# Oral examination: two Tauc intercepts

The calculated edge belongs to a model semiconductor with a direct allowed gap $E_g$, parabolic bands and hydrogen-like excitons of Rydberg $R$. A Gaussian of standard deviation $\sigma$ broadens it. Tauc plots show $(\alpha E)^m$, with absorption coefficient $\alpha$ and photon energy $E$; $m=2$ is meant for direct allowed transitions, $m=1/2$ for indirect ones.

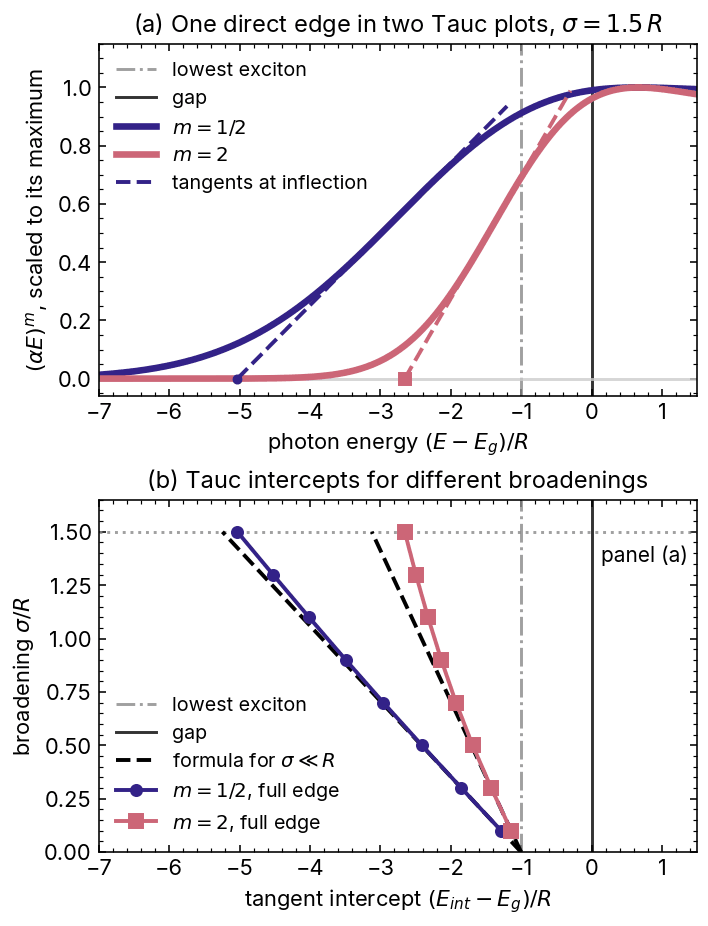

**Examiner:** What do the tangents in (a) tell you?

**Student:** Both plots have a nearly straight part, but the intercepts lie more than $2R$ apart. Straightness doesn't select $m$.

**Examiner:** In (b), why does one black dashed line shift twice as fast with $\sigma$ as the other?

**Student:** For small $\sigma$, the flank is the lowest exciton's Gaussian. Raised to the power $m$, it has width $\sigma/\sqrt m$. Its inflection tangent reaches zero two widths below the centre, so the shifts are $2\sigma/\sqrt m$.

**Examiner:** Can you eliminate $\sigma$?

**Student:** Yes. I double the $m=2$ intercept and subtract the $m=1/2$ intercept. That leaves the gap.

**Examiner:** Follow both dashed lines down to $\sigma=0$.

**Student:** They meet at the other vertical line. I get $E_g-R$, so I still need $R$ to find the gap.

**Examiner:** Try your combination on the dotted line in (b).

**Student:** From the square and the circle there, I get about $-0.3$ on the energy axis. That is neither the exciton nor the gap.

**Examiner:** Look for the reason in (a). Where do the tangents touch their curves?

**Student:** At similar heights, but more than $R$ apart in energy. The $m=2$ tangent touches closer to the gap, where higher excitons and the continuum contribute more. Its intercept strays further from the small-$\sigma$ formula, and I doubled that error.

**Examiner:** And at $\sigma/R=0.5$?

**Student:** There the markers give $2(-1.7)-(-2.4)=-1.0$. The combination still finds the exciton, even though each intercept alone misses it by more than half a Rydberg.